# Heat of formation and strain energy from the steric energy

## Conventions and premises

Energies are molar, and total energies are counted from separated atoms at rest. The heat of formation $\Delta H_f$ is the enthalpy of one mole of gas at temperature $T$ minus that of its elements in their standard states at the same $T$.

The **steric energy** $E_s$ is the force-field energy at the molecule's lowest minimum. Conformer $i$ lies $\Delta E_i$ above that minimum, with $\Delta E_0=0$. It comprises $g_i$ wells, counted over the labelled dihedral angles.

A molecule's bonds and groups are counted in a column $\mathbf n$. For silanes, with four-valent Si and single bonds, take

$$\mathbf n=(n_{\rm SiSi},\,n_{\rm SiH},\,n_{\rm br}),$$

where $n_{\rm br}$ counts branch points, Si atoms bonded to three other Si atoms. Fixed valences make the atom counts linear in the bond counts:

$$\nu_{\rm Si}=\tfrac12 n_{\rm SiSi}+\tfrac14 n_{\rm SiH},\qquad \nu_{\rm H}=n_{\rm SiH}. \tag{1}$$

Let $A_X$ be the enthalpy of one mole of free atoms $X$ at rest, measured from the element in its standard state at $T$. By (1),

$$\sum_X\nu_XA_X=\mathbf n\cdot\mathbf a,\qquad \mathbf a=\left(\tfrac12A_{\rm Si},\ \tfrac14A_{\rm Si}+A_{\rm H},\ 0\right). \tag{2}$$

The same construction gives a column $\mathbf a$ for any family with fixed valences.

The molecular model has five premises.

- **P1. Gas and overall motion.** The gas is ideal and its electronic ground state is nondegenerate. Translation and overall rotation are classical and separate from the internal motion. The moments of inertia are the same for all shapes of the molecule. There are $f=3$ rotations, or $f=2$ for a linear molecule.
- **P2. Additive binding.** The total energy at the lowest minimum is $\mathbf n\cdot\mathbf d+E_s$, with one column $\mathbf d$ for the whole family.
- **P3. Soft torsions.** There are $t$ classical, uncoupled torsions about skeletal bonds between non-terminal atoms, each with constant reduced moment $J$. A linear molecule has $t=0$. In a well of conformer $i$ the potential above the lowest minimum is $\Delta E_i+\sum_{l=1}^t u(\phi_l)$, with $\phi_l$ measured from the well bottom and
$$u(\phi)=\tfrac12B(1-\cos3\phi),\qquad |\phi|\le\pi/3 .$$
All wells thus have one shape and differ by their offsets $\Delta E_i$.
- **P4. Remaining modes.** The other internal modes, rotors of terminal groups included, are the same for all shapes of the molecule. Their zero-point plus thermal energy is additive: $\mathbf n\cdot\mathbf v(T)$.
- **P5. Equilibrium.** The conformers are in equilibrium with each other.

## The result

With bond and group increments $\mathbf h=\mathbf a+\mathbf d+\mathbf v$, which belong to one temperature,

$$\boxed{\Delta H_f=E_s+\mathbf n\cdot\mathbf h+\mathrm{POP}+\mathrm{TOR}+cRT} \tag{3}$$

Here $c=(5+f)/2$, so the last term is $4RT$ for a nonlinear molecule and $\tfrac72RT$ for a linear one. The population term is

$$\mathrm{POP}=\frac{\sum_i g_i\,\Delta E_i\,e^{-\Delta E_i/RT}}{\sum_i g_i\,e^{-\Delta E_i/RT}}, \tag{4}$$

and the torsional term is

$$\mathrm{TOR}=t\,\tau,\qquad \tau=\frac{RT}{2}+\frac B2\left[1-\frac{I_1(y)}{I_0(y)}\right],\qquad y=\frac{B}{2RT}. \tag{5}$$

The modified Bessel functions are defined by

$$I_\mu(y)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{y\cos\psi}\cos\mu\psi\,d\psi,\qquad \mu=0,1, \tag{6}$$

so that $I_0'=I_1$.

**Strain energy.** Choose as many reference molecules $j$ as there are kinds of count, with linearly independent columns $\mathbf n_j$. Hold each in its lowest conformer, so that its POP is zero, and call its heat of formation in that state $H_j^\circ$. Declare these states strainless. The strainless increments $\mathbf s$ and the strain energy are then defined by

$$\mathbf n_j\cdot\mathbf s=H_j^\circ,\qquad \mathrm{SE}=\Delta H_f-\mathbf n\cdot\mathbf s. \tag{7}$$

**Change of zero.** Moving the zero of the force-field energy by $z_k$ for each bond or group of kind $k$ replaces, in every molecule and every conformer,

$$E_s\to E_s+\mathbf n\cdot\mathbf z . \tag{8}$$

The total energy surface stays fixed. The claim is that $\Delta H_f$ and SE are unchanged by (8) for any $\mathbf z$.

## Route A: differentiate the partition function

### A1. Factorise

By P1 to P4 the energy of one molecule is a sum of independent parts, and the configuration integral splits into one integral per well. Each well gives the same integral times its factor $e^{-\Delta E_i/RT}$. The molecular partition function is therefore

$$q=e^{-(\mathbf n\cdot\mathbf d+E_s)/RT}\;q_{\rm tr}\,q_{\rm rot}\,q_{\rm vib}\,q_{\rm tor}^{\,t}\,q_{\rm conf},\qquad q_{\rm conf}=\sum_i g_i e^{-\Delta E_i/RT}. \tag{9}$$

Summing all wells in one $q$ uses P5. The factor $q_{\rm vib}$ belongs to the modes of P4.

For molecular mass $m$ and volume $V$,

$$q_{\rm tr}=V\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}.$$

With rotational temperatures $\theta$ and a constant symmetry number $\sigma$, the classical rigid rotor has

$$q_{\rm rot}=\frac1\sigma\left(\frac{\pi T^3}{\theta_A\theta_B\theta_C}\right)^{1/2}\ \text{(nonlinear)},\qquad q_{\rm rot}=\frac{T}{\sigma\theta}\ \text{(linear)}.$$

In both cases $q_{\rm rot}\propto T^{f/2}$.

For one torsion in one well, do the Gaussian momentum integral, substitute $\psi=3\phi$ and use (6):

$$q_{\rm tor}=\left(\frac{Jk_BT}{2\pi\hbar^2}\right)^{1/2}\int_{-\pi/3}^{\pi/3}e^{-u/RT}d\phi=\left(\frac{Jk_BT}{2\pi\hbar^2}\right)^{1/2}\frac{2\pi}{3}\,e^{-y}I_0(y). \tag{10}$$

### A2. Differentiate

One mole of independent, indistinguishable molecules obeying Boltzmann statistics has $Q=q^{N_A}/N_A!$. Hence

$$U=RT^2\left(\frac{\partial\ln q}{\partial T}\right)_V,\qquad p=RT\left(\frac{\partial\ln q}{\partial V}\right)_T=\frac{RT}{V},$$

and $H=U+RT$. The logarithm turns (9) into a sum, so apply $RT^2\,\partial/\partial T$ to the logarithm of each factor.

- The leading exponential gives $\mathbf n\cdot\mathbf d+E_s$.
- A power $T^\gamma$ gives $\gamma RT$. Translation gives $\tfrac32RT$ and rotation gives $\tfrac f2RT$. The mass, the moments and $\sigma$ drop out.
- The factor $q_{\rm vib}$ gives the mean energy of its modes, which is $\mathbf n\cdot\mathbf v$ by P4.

For a torsion, $dy/dT=-y/T$ and $RTy=B/2$, so (10) gives

$$RT^2\frac{d\ln q_{\rm tor}}{dT}=\frac{RT}{2}+RT^2\left(-1+\frac{I_1}{I_0}\right)\left(-\frac yT\right)=\tau .$$

This is (5). As $y\to0$, $I_1/I_0\to0$ and $\tau\to RT/2$, the energy of a free rotor. As $y\to\infty$, $1-I_1/I_0\sim1/(2y)$ and $\tau\to RT$, the energy of a classical oscillator.

The energy $\tau$ of one torsion climbs from the free-rotor value as the barrier $B$ grows, overshoots $RT$, and then approaches the oscillator value from above. The curve is (5) at $T$ = 298.15 K, where $RT$ = 2.48 kJ/mol. The barrier of 5 kJ/mol assumed in the example below gives $\tau$ = 2.62 kJ/mol, already slightly more than $RT$.

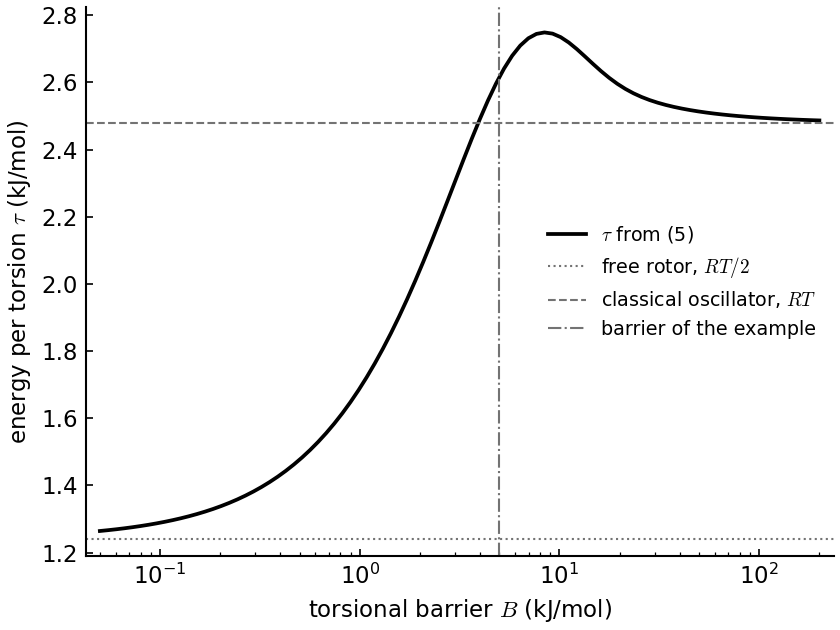

For the conformer sum,

$$RT^2\frac{d\ln q_{\rm conf}}{dT}=\frac{RT^2}{q_{\rm conf}}\sum_i g_i\,\frac{\Delta E_i}{RT^2}\,e^{-\Delta E_i/RT}=\mathrm{POP},$$

which is (4). Collect the terms and add $pV=RT$:

$$H=E_s+\mathbf n\cdot(\mathbf d+\mathbf v)+\mathrm{POP}+t\tau+\left(\tfrac32+\tfrac f2+1\right)RT. \tag{11}$$

### A3. Subtract the elements

On the same energy scale the elements have enthalpy $-\sum_X\nu_XA_X=-\mathbf n\cdot\mathbf a$, by (2). Subtracting this from (11) completes $\mathbf h=\mathbf a+\mathbf d+\mathbf v$ and gives (3).

### A4. Strain energy by linear algebra

Let $M$ be the square matrix with rows $\mathbf n_j^{\mathsf T}$. It is invertible because the $\mathbf n_j$ are independent. For a reference molecule, (3) reads

$$H_j^\circ=\mathbf n_j\cdot\mathbf h+b_j,\qquad b_j=E_{s,j}+\mathrm{TOR}_j+c_jRT .$$

The first equation of (7) becomes $M\mathbf s=M\mathbf h+\mathbf b$, so $\mathbf s=\mathbf h+M^{-1}\mathbf b$. Insert this and (3) into the second:

$$\mathrm{SE}=E_s+\mathrm{POP}+\mathrm{TOR}+cRT-\mathbf n^{\mathsf T}M^{-1}\mathbf b. \tag{12}$$

Now apply (8). The total energy $\mathbf n\cdot\mathbf d+E_s$ is fixed, so $\mathbf d\to\mathbf d-\mathbf z$ and $\mathbf h\to\mathbf h-\mathbf z$. POP and TOR are built from energy differences within one molecule and do not change. The two changes in (3) cancel, leaving $\Delta H_f$ as it was.

For the references, $\mathbf b\to\mathbf b+M\mathbf z$, so

$$\mathbf s\to\mathbf h-\mathbf z+M^{-1}(\mathbf b+M\mathbf z)=\mathbf s .$$

Both terms of SE in (7) are unchanged, and so is SE.

## Route B: a Hess cycle with an equilibrium mixture

Enthalpy is a state function, so $\Delta H_f$ is the sum of the changes along any path from the elements to the gas. Take a path of five steps. Each intermediate state enters once with each sign and cancels. No partition function is formed.

### B1. Build the molecule

**Step 1.** Turn the elements at $T$ into free atoms at rest. By (2), $\Delta H_1=\mathbf n\cdot\mathbf a$.

**Step 2.** Join the atoms into molecules at rest at the lowest minimum. By P2, $\Delta H_2=\mathbf n\cdot\mathbf d+E_s$.

**Step 3.** Give the modes of P4 their zero-point and thermal energy: $\Delta H_3=\mathbf n\cdot\mathbf v$.

### B2. Set it in motion

**Step 4.** Bring translation, rotation and the torsional momenta to temperature $T$, with the soft dihedrals confined to a narrow cell at the lowest minimum.

For molecules of mass $m$ and momentum $P$, momentum transfer to the walls gives

$$pV=\frac{N_A\langle P^2\rangle}{3m}=\tfrac23K_{\rm tr}.$$

The ideal-gas law $pV=RT$ then fixes the translational kinetic energy, $K_{\rm tr}=\tfrac32RT$.

The $f$ rotational and $t$ torsional momenta are classical and enter the energy quadratically. By the equipartition theorem each carries $RT/2$, wherever the cell lies.

Molecules at rest exert no pressure, so this step also raises $pV$ from zero to $RT$. In all,

$$\Delta H_4=\tfrac32RT+\tfrac f2RT+\tfrac t2RT+RT=cRT+\tfrac t2RT. \tag{13}$$

### B3. Release the shape

**Step 5.** Divide every well into equal narrow cells in the dihedral angles, and treat each cell $\alpha$ as a chemical species. Its enthalpy exceeds that of the starting cell by

$$e_\alpha=\Delta E_i+\sum_l u(\phi_l).$$

The cells have equal widths, masses, moments and remaining modes, so as pure gases at the same $T$ and $p$ they have equal entropies. An ideal mixture has no enthalpy of mixing, and its entropy of mixing is $-R\sum_\alpha x_\alpha\ln x_\alpha$ for mole fractions $x_\alpha$. Relative to the starting cell,

$$\Delta H_5=\sum_\alpha x_\alpha e_\alpha,\qquad \Delta G_5=\sum_\alpha x_\alpha\left(e_\alpha+RT\ln x_\alpha\right). \tag{14}$$

By P5 the composition minimises $\Delta G_5$ subject to $\sum_\alpha x_\alpha=1$. With a Lagrange multiplier $\lambda$,

$$e_\alpha+RT(\ln x_\alpha+1)=\lambda\quad\Longrightarrow\quad x_\alpha\propto e^{-e_\alpha/RT}.$$

The Hessian is diagonal with positive entries $RT/x_\alpha$, so this stationary point is the minimum.

Because $e_\alpha$ is a sum, $x_\alpha$ is a product of a conformer factor and one factor per torsion. Summing over the cells of a well gives the same number for every well. The mole fraction of conformer $i$ is therefore

$$x_i=\frac{g_ie^{-\Delta E_i/RT}}{\sum_{i'}g_{i'}e^{-\Delta E_{i'}/RT}}, \tag{15}$$

and the offsets contribute $\sum_ix_i\Delta E_i=\mathrm{POP}$ to $\Delta H_5$.

As the cells shrink, each dihedral acquires a density proportional to $e^{-u/RT}$, hence to $e^{y\cos3\phi}$. With $\psi=3\phi$ and (6),

$$\langle u\rangle=\frac B2\,\frac{\int_{-\pi}^{\pi}(1-\cos\psi)\,e^{y\cos\psi}d\psi}{\int_{-\pi}^{\pi}e^{y\cos\psi}d\psi}=\frac B2\left[1-\frac{I_1(y)}{I_0(y)}\right].$$

Thus $\Delta H_5=\mathrm{POP}+t\langle u\rangle$.

### B4. Close the cycle

Adding the five steps,

$$\Delta H_f=E_s+\mathbf n\cdot(\mathbf a+\mathbf d+\mathbf v)+\mathrm{POP}+t\left(\tfrac12RT+\langle u\rangle\right)+cRT .$$

This is (3), with (4) and (5). TOR is the kinetic energy of the soft torsions plus their mean potential energy above the well bottoms. POP is the mean height of the occupied well bottoms.

### B5. Strain energy as a reaction enthalpy

The reference columns form a basis, so there are unique weights $w_j$ with

$$\mathbf n=\sum_jw_j\mathbf n_j. \tag{16}$$

Consider the reaction that turns $w_j$ moles of each strainless reference into one mole of the molecule. A negative weight puts that reference on the product side. By (16) the reaction conserves every kind of bond and group, and by (1) it conserves atoms. Hess's law and (7) give its enthalpy:

$$\Delta H_f-\sum_jw_jH_j^\circ=\Delta H_f-\sum_jw_j\,\mathbf n_j\cdot\mathbf s=\mathrm{SE}.$$

Evaluate the same enthalpy by running the cycle backwards for the references and forwards for the molecule. The terms in $\mathbf a$, $\mathbf d$ and $\mathbf v$ cancel by (16), leaving

$$\mathrm{SE}=\Big(E_s-\sum_jw_jE_{s,j}\Big)+\mathrm{POP}+\Big(\mathrm{TOR}-\sum_jw_j\mathrm{TOR}_j\Big)+\Big(c-\sum_jw_jc_j\Big)RT. \tag{17}$$

The shift (8) changes the first bracket by $(\mathbf n-\sum_jw_j\mathbf n_j)\cdot\mathbf z=0$ and affects no other term, so SE is unchanged. It changes none of the five steps, since $\Delta H_2$ is a total energy, so $\Delta H_f$ is unchanged too.

Equation (16) says $\mathbf w^{\mathsf T}=\mathbf n^{\mathsf T}M^{-1}$. Hence (17) and (12) are the same expression.

## A constant added to every steric energy

A connected silane with $r$ rings has $n_{\rm SiSi}=\nu_{\rm Si}-1+r$. Combining this with (1),

$$\tfrac14n_{\rm SiH}-\tfrac12n_{\rm SiSi}=1-r. \tag{18}$$

If the molecule and all the references are acyclic, adding one constant $C$ to every $E_s$ is therefore the shift (8) with $\mathbf z=(-C/2,\ C/4,\ 0)$, and SE is unchanged.

With acyclic references, (16) and (18) give $\sum_jw_j=1-r$. By (17), adding $C$ to every steric energy then changes the strain energy of a molecule with $r$ rings by $rC$. In a family containing both chains and rings, the invariance thus requires a shift of the form (8).

## Example: branched and unbranched $\mathrm{Si_4H_{10}}$

Isotetrasilane and n-tetrasilane have the skeletons of isobutane and n-butane. Take $T$ = 298.15 K and a model force field. All its parameters are assumed, and the results are the model's.

- Assumed increments: $h_{\rm SiSi}$ = 30 kJ/mol, $h_{\rm SiH}$ = 5 kJ/mol and $h_{\rm br}$ = −2 kJ/mol.
- Assumed torsional barrier: $B$ = 5 kJ/mol.
- Assumed gauche offset in n-tetrasilane: $\Delta E_1$ = 1.5 kJ/mol above anti.

All four molecules below are nonlinear in the model, so $c=4$.

| Molecule | $\mathbf n$ | $t$ | Assumed $E_s$ (kJ/mol) |
|---|---|---|---|
| $\mathrm{Si_3H_8}$ | (2, 8, 0) | 0 | 2 |
| n-$\mathrm{Si_4H_{10}}$, anti | (3, 10, 0) | 1 | 4 |
| iso-$\mathrm{Si_4H_{10}}$ | (3, 10, 1) | 0 | 3 |
| n-$\mathrm{Si_5H_{12}}$, all anti | (4, 12, 0) | 2 | 5 |

### Heats of formation

The unbranched isomer has one anti well and two gauche wells, so $g_0=1$ and $g_1=2$. By (15) its gauche fraction is 0.522. Its single soft torsion has $y$ = 1.01.

The branched isomer has one conformer and no soft torsion, so its POP and TOR vanish. It has a third terminal rotor, whose energy is contained in $h_{\rm br}$ by P4.

| Term (kJ/mol) | n-$\mathrm{Si_4H_{10}}$ | iso-$\mathrm{Si_4H_{10}}$ |
|---|---|---|
| $E_s$ | 4.00 | 3.00 |
| $\mathbf n\cdot\mathbf h$ | 140.00 | 138.00 |
| POP | 0.78 | 0 |
| TOR | 2.62 | 0 |
| $4RT$ | 9.92 | 9.92 |
| $\Delta H_f$ | 157.31 | 150.92 |

In the isomerisation from n to iso the bond increments and $4RT$ cancel:

$$\Delta H_{\rm isom}=E_s^{\rm iso}-E_s^{\rm n}+h_{\rm br}-\mathrm{POP}-\tau .$$

Its value is -6.40 kJ/mol, so the branched isomer has the lower enthalpy.

### Strain energies

Take $\mathrm{Si_3H_8}$, all-anti n-$\mathrm{Si_5H_{12}}$ and iso-$\mathrm{Si_4H_{10}}$ as the references. Solving (7) gives $s_{\rm SiSi}$ = 32.27 kJ/mol, $s_{\rm SiH}$ = 5.92 kJ/mol and $s_{\rm br}$ = -5.12 kJ/mol. The branched isomer has zero strain by this choice.

For the unbranched isomer $\mathbf w=(\tfrac12,\tfrac12,0)$, and the reaction of B5 is

$$\tfrac12\,\mathrm{Si_3H_8}+\tfrac12\,\text{n-}\mathrm{Si_5H_{12}}\to\text{n-}\mathrm{Si_4H_{10}} .$$

Each side has one mole of gas and one mole of soft torsions, so the last two brackets of (17) vanish:

$$\mathrm{SE}_{\rm n}=E_s^{\rm n}-\tfrac12\left(E_s^{\mathrm{Si_3H_8}}+E_s^{\mathrm{Si_5H_{12}}}\right)+\mathrm{POP}.$$

This equals 1.28 kJ/mol. By (7), $\Delta H_{\rm isom}=s_{\rm br}-\mathrm{SE}_{\rm n}$. In this model the strainless branch increment contributes more to the isomerisation enthalpy than the strain does.

### Moving the zero

Apply (8) with $z_{\rm SiSi}$ = 2 kJ/mol, $z_{\rm SiH}$ = 1 kJ/mol and $z_{\rm br}$ = 3 kJ/mol, and replace $\mathbf h$ by $\mathbf h-\mathbf z$.

| Quantity (kJ/mol) | Before | After |
|---|---|---|
| $E_s^{\rm n}$ | 4.00 | 20.00 |
| $E_s^{\rm iso}-E_s^{\rm n}$ | -1.00 | 2.00 |
| $\Delta H_f$ of the n isomer | 157.31 | 157.31 |
| $\Delta H_{\rm isom}$ | -6.40 | -6.40 |
| $\mathrm{SE}_{\rm n}$ | 1.28 | 1.28 |

The steric difference changes sign while the enthalpies and the strain stay fixed. Steric energies by themselves therefore cannot rank isomers whose columns $\mathbf n$ differ.

## What each route assumes

**Both routes** use P1 to P5 and fixed valences. The additivity of $\mathbf d$ and $\mathbf v$ is a premise, and neither route supplies their values. The invariance of SE holds for shifts of the form (8) with a fixed set of references.

**Route A** assumes:

- the canonical ensemble, with Boltzmann statistics for independent molecules;
- the product form (9), in which every well has the same rotational, vibrational and torsional factors;
- that this form holds over an interval of temperatures, because it is differentiated;
- an invertible count matrix $M$ for the strain energy.

**Route B** assumes:

- Hess's law, the ideal-gas law and the equipartition theorem for classical quadratic momenta;
- ideal mixing of the shapes, with equal pure-species entropies at the one temperature $T$;
- a minimum of the Gibbs energy, which enters in fixing the mole fractions, while the enthalpy in (14) holds for any composition;
- a reaction from the references that conserves all bond and group counts.

**The equal-well premise** takes corresponding forms in the two routes. In Route A, let the rotational factor of conformer $i$ be $\kappa_i$ times that of the lowest conformer, with $\kappa_i$ independent of $T$. Then $g_i$ becomes $g_i\kappa_i$ in (9) and in (4). In Route B, let the cells of conformer $i$ have an extra entropy $\delta S_i$. This adds $-T\sum_ix_i\,\delta S_i$ to $\Delta G_5$, and $g_i$ becomes $g_ie^{\delta S_i/R}$ in (15). The two modified forms of POP agree for $\delta S_i=R\ln\kappa_i$, and (4) is the case $\kappa_i=1$.